Tersoff-Hamann conductance: why a tunnelling image follows the Fermi-level LDOS and not the charge density

1. Model and conventions

Take a model surface patterned on Si(111) 7×7, whose unit cell has a faulted half (F) and an unfaulted half (U). The tip stands above the middle of one half or the other, and each half is treated as laterally uniform. The strengths of the electron states are assumed below, so the image contrast computed here belongs to the model and not to a real silicon surface.

The sample bias is negative, −V with V > 0, and e > 0 is the elementary charge. The sample Fermi level is E_F and the tip Fermi level is E_F − eV. Electrons therefore flow from sample to tip, and I denotes the magnitude of the current. The temperature is zero, tunnelling is elastic and conserves spin, and the tip is non-magnetic. The bias is V = 10 mV.

Three densities appear:

ρ_s(r,E) = Σ_ν |ψ_ν(r)|² δ(E − E_ν), the local density of states (LDOS) of the sample, summed over both spins;
n(r) = ∫ ρ_s(r,E) dE up to E_F, the number density of all electrons in the model sample (the charge density is −e n);
D_t, the tip density of states per volume, per energy and for one spin.

The vacuum barrier is flat and lies φ above E_F, with an assumed φ = 4.5 eV. A state at E_F decays in vacuum with κ = √(2mφ)/ħ = 10.9 nm⁻¹. A state at depth ε below E_F sees the barrier φ + ε and decays with κ(ε) = κ√(1 + ε/φ).

Heights z are measured from a reference plane common to both halves. At z = 0 each half has two groups of occupied states, all with assumed strengths:

a band from E_F down to ε = w = 0.4 eV, with constant LDOS g_F = 3 and g_U = 2 per eV per nm³;
a narrow level at depth ε_b = 0.8 eV, with electron density b_F = 1 and b_U = 5 per nm³.

The tip has an assumed radius of curvature R = 0.5 nm and an assumed D_t = 10 per eV per nm³. Its centre of curvature is r0. Over the unfaulted half, r0 is at z0 = 1 nm.

2. The matrix element

Both the wrong and the mended derivation start from the Bardeen matrix element between a sample state ψ and a tip state χ at E_F. Up to a sign,

M = (ħ²/2m) ∫ dS·(χ*∇ψ − ψ∇χ*),

taken over a surface in the vacuum that separates sample and tip.

Let s = |r − r0|. The s-wave tip state outside the tip is

χ = Ω_t^(−1/2) κR e^(κR) · e^(−κs)/(κs).

Its normalisation is a premise of the model: at s = R, |χ|² equals 1/Ω_t, the value for a state spread evenly over the tip volume Ω_t.

In Bardeen's scheme ψ is the sample state without the tip, so it obeys ∇²ψ = κ²ψ throughout the tip side. Continue the formula for χ down to s = 0. It then obeys

∇²[e^(−κs)/(κs)] = κ² e^(−κs)/(κs) − (4π/κ) δ(r − r0).

Green's theorem turns the surface integral into a volume integral over the tip side. The κ² terms cancel, the distant closing surface gives nothing because both functions decay, and the delta function picks out ψ(r0). The magnitude of the surface integral is thus (4π/κ) Ω_t^(−1/2) κR e^(κR) |ψ(r0)|. With ħ²/2m = φ/κ²,

|M|² = 16π² φ² R² κ⁻⁴ e^(2κR) |ψ(r0)|² / Ω_t.

For one spin the tip offers Ω_t D_t states per energy. If these are empty, Fermi's golden rule gives the rate at which an electron in state ν leaves the sample:

Γ_ν = (2π/ħ) |M|² Ω_t D_t = (K/e²) |ψ_ν(r0)|²,

K = 32π³ (e²/ħ) φ² D_t R² κ⁻⁴ e^(2κR).

3. Wrong attempt

The following argument is wrong and leads to a wrong image.

"At negative sample bias the current comes from occupied sample states. Every occupied state contributes its rate Γ_ν, so

I = e Σ_occ Γ_ν = (K/e) Σ_occ |ψ_ν(r0)|² = (K/e) n(r0).   (wrong)

The constant-current image is therefore a contour of the total electron density n."

For the model this density can be written in closed form. Put X(ε) = 2κ(ε)z. The substitution from ε to X turns the band integral into an integral of X e^(−X), and for half j

n_j(z) = g_j (ħ²/4mz²) [(1 + X(0)) e^(−X(0)) − (1 + X(w)) e^(−X(w))] + b_j e^(−X(ε_b)).

The tip starts at z0 over the unfaulted half and moves to the faulted half on the contour n_F(z) = n_U(z0). Solving for z gives a faulted half that appears 0.0149 nm lower than the unfaulted half. (Wrong answer.)

4. The symptom

The wrong current contains no V. Set V = 0: the two Fermi levels coincide, sample and tip are in equilibrium, and the net current must vanish. The wrong formula instead gives 21.7 nA over the unfaulted half at z0.

A second symptom points to the cause. Changing b_F or b_U changes the wrong image, although that level lies 0.8 eV below E_F and the bias opens a window of 10 meV. At the energy of the level all tip states are filled, so by the Pauli principle its electrons have no elastic final state.

5. The faulty line

The faulty line is "every occupied state contributes its rate Γ_ν". The rate Γ_ν was derived for empty tip states. An occupied sample state contributes when the tip state at the same energy is empty, which at zero temperature requires

E_F − eV < E_ν < E_F.

The wrong line drops the lower limit and so replaces an integral over the bias window by an integral over all occupied states.

The same line carries a second fault with it. The factor K was computed with the decay constant κ at E_F, but it was taken out of a sum that includes deep states with larger κ(ε). Restoring the window repairs this too, because at low bias all remaining states lie close to E_F.

6. The mended derivation

Sum the rates over the window:

I = e Σ_window Γ_ν = (K/e) ∫ ρ_s(r0,E) dE, from E_F − eV to E_F.

There is no reverse flow at zero temperature, since the occupied tip states face filled sample states.

Now use the low-bias premise: D_t, K and ρ_s are taken at their Fermi-level values across the window. The integral becomes eV ρ_s(r0,E_F), and

I = K V ρ_s(r0,E_F).

Dividing by V gives the Tersoff-Hamann conductance:

G = 32π³ (e²/ħ) φ² D_t R² κ⁻⁴ e^(2κR) ρ_s(r0,E_F).

The spin convention matters for the prefactor. Here D_t counts one spin and ρ_s counts both. If both were given per spin, the right side would need a further factor of 2.

The mended formula passes the test of section 4, because I goes to zero with V. It also contains no b_j, so the deep level has dropped out of the image.

For the model at V = 10 mV, the LDOS at z0 falls by 2.4 percent from the top of the window to its bottom. This is the variation of ρ_s that the low-bias premise sets aside.

If φ, R and D_t stay the same during the scan, K is a constant. Fixed I and fixed V then mean fixed ρ_s(r0,E_F). The constant-current image is a contour of the sample LDOS at the Fermi level, traced by the centre of curvature r0 and not by the tip apex, which is nearer to the sample by R.

7. The right image

At E_F the LDOS of half j is g_j e^(−2κz). Equal conductance over the two halves requires

g_F e^(−2κz_F) = g_U e^(−2κz_U),

so that

z_F − z_U = ln(g_F/g_U) / (2κ) = 0.0187 nm.

The faulted half appears higher.

At z0 over the unfaulted half, G is 8.62 × 10⁻⁴ in units of e²/h, and the current at 10 mV is 0.334 nA. At the same height over the faulted half the current is 0.501 nA.

8. Size of the error

Height step. The right value of z_F − z_U is +0.0187 nm and the wrong value is −0.0149 nm. The error is 0.0336 nm, larger than the step itself, and it reverses the contrast.

Current along the wrong contour. Suppose the tip is moved from the unfaulted to the faulted half along the contour of n. A correct contour would keep the current constant. On the wrong one it changes by the factor (g_F/g_U) e^(−2κ(z_F − z_U)), with the wrong step inserted, which is 2.08.

Magnitude of the current. At z0 and 10 mV, the wrong formula exceeds the right one by a factor of 65.0 over the unfaulted half and 31.0 over the faulted half. The two factors differ, so no rescaling of K can repair the wrong image.

Source of the reversal. Without the deep level, n_F/n_U at equal height would be g_F/g_U, and the faulted half would have the larger density. The deep level supplies 60.3 percent of n_U at z0 and is stronger on the unfaulted half, which tips the balance.

A correct sign does not prove a correct method. The deep level decays faster than the band, so its influence weakens with height. At z = 1.60 nm the two total densities are equal, and at 2 nm the faulted half has the larger one. There the wrong method gives the right sign of the contrast, while its current still fails to vanish at V = 0.

The faulted-to-unfaulted ratio of the LDOS at E_F stays at 1.50 at every height, whereas the same ratio of the total density n rises with z and crosses 1 at 1.60 nm. Both ratios are plotted for equal height z over the two halves, with φ = 4.5 eV and the strengths and depths of the states fixed at their values in section 1. To the left of the crossing the two curves lie on opposite sides of 1, so there the total density gives the reversed contrast.

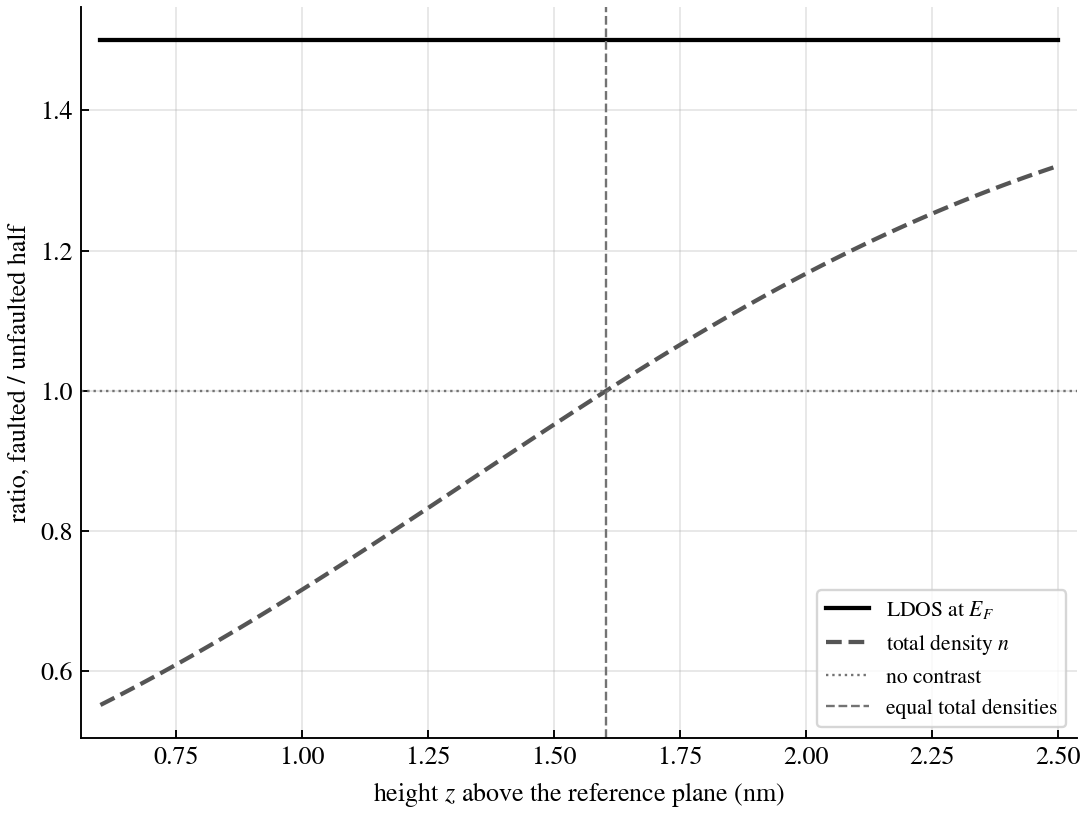

9. Checks for an image calculation

Before reading a computed density as a low-bias tunnelling image, apply two checks that follow from the derivation.

First, let V go to zero. The current computed from the density must vanish with V, as K V ρ_s(r0,E_F) does. The current (K/e) n(r0) does not.

Second, change the strength of a filled level that lies outside the window, leaving the states at E_F as they are. The Fermi-level contour stays where it was. If the image moves, filled states without empty partners in the tip have been counted.